# Would an exact orbital Hessian cure super-CI's slow tail?

**The claim:** "Super-CI converges slowly because its orbital curvature is approximate. Use the exact second derivative for orbital rotations at fixed CI coefficients, and the slow tail will go."

Stretched LiH tests this in a CASSCF calculation with two electrons in two active orbitals (2.4 Å, minimal STO-3G basis). Super-CI keeps a curvature $A$ and omits a double-rotation term $M$. The exact frozen-coefficient curvature is $A+M$. When the CI coefficients readjust as the orbitals turn, a further term $R$ enters.

The parabolas use curvatures computed near convergence, along the slowest-converging direction. The dots are the steps that this quadratic model predicts.

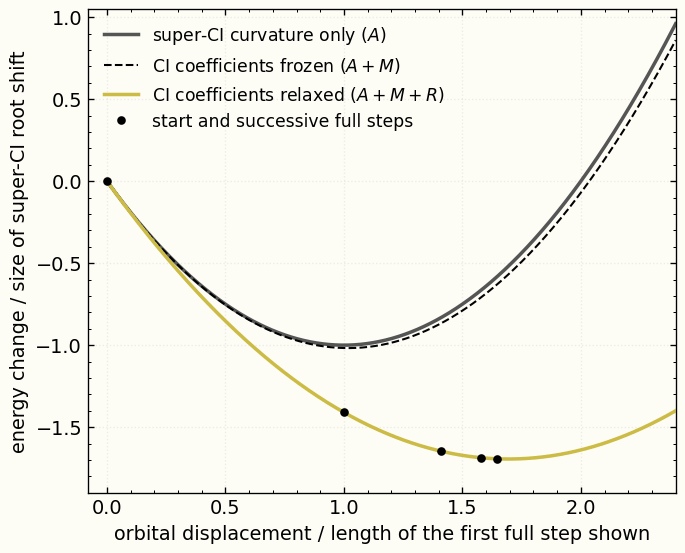

## Compare the three minima

The grey minimum sets the super-CI step, which ends at 1. Correcting the curvature as the claim proposes moves the landing point to the dashed minimum, only about 0.02 further on. Now find the yellow minimum, where the orbitals should end up, and measure its distance from the first dot after the start. The correction covers only about 3% of that gap.

Divide the same gap by the full distance from the start to the yellow minimum. The result, about 0.41, is the fraction of the error that survives each super-CI step. With $A+M$ it would still be about 0.40.

The missing ingredient is $R$. All three curves leave the start with the same slope, because the CI coefficients are already optimal there and their response enters only at second order. That response flattens the yellow valley and moves its floor outward. A step that ignores it stops short, however exact its frozen-coefficient curvature.

## Where the claim holds

For rotations into LiH's π orbitals, $R$ vanishes by symmetry. There $M$ is the only curvature term omitted, and including it would remove the linear tail.